# Setting a potential switch for palladium

A palladium atom's PBE potential, shifted down to put the 4d level at minus the ionization energy, must give way to the LB94 potential, which has a Coulomb tail. The LB94 share is $f=1/(1+e^{-a(x-b)})$, with $x=|\nabla n|/n^{4/3}$ and $n$ the electron density. Choose $a$ and $b$ so that the switch raises the 4d level by less than $15\times10^{-5}$ Ha and is at least 0.4 bohr wide. Take $b$ in steps of 5, as low as possible.

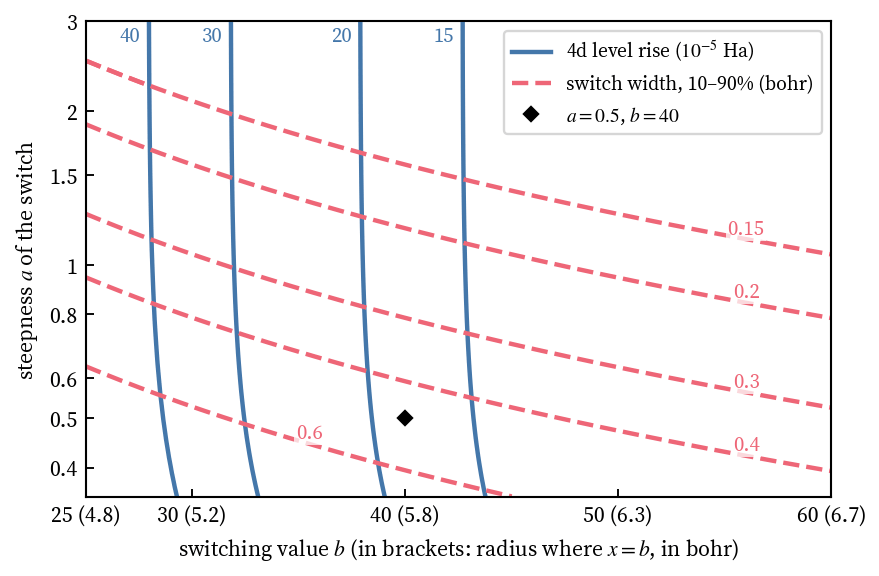

**Choice: $b=45$, $a=0.45$.**

Go straight up from the diamond: no steepness drawn brings you to the blue 15 line. The level rise is governed mainly by where the switch sits, so $b$ must grow. Moving right at fixed $a$, however, narrows the switch. The dashed lines fall nearly as $a\propto1/b$, so keeping the diamond's width requires $a\approx0.5\times40/45=0.44$, rounded to 0.45.

**Margin:** $b$ clears the blue limit by nearly 2 units. At $b=45$, $a$ could rise by about 0.07 before the width limit is reached.

The blue lines are first-order estimates at fixed density. At the diamond, the density's response adds about $430\times10^{-5}$ Ha, so this tolerance covers only the switch's direct effect.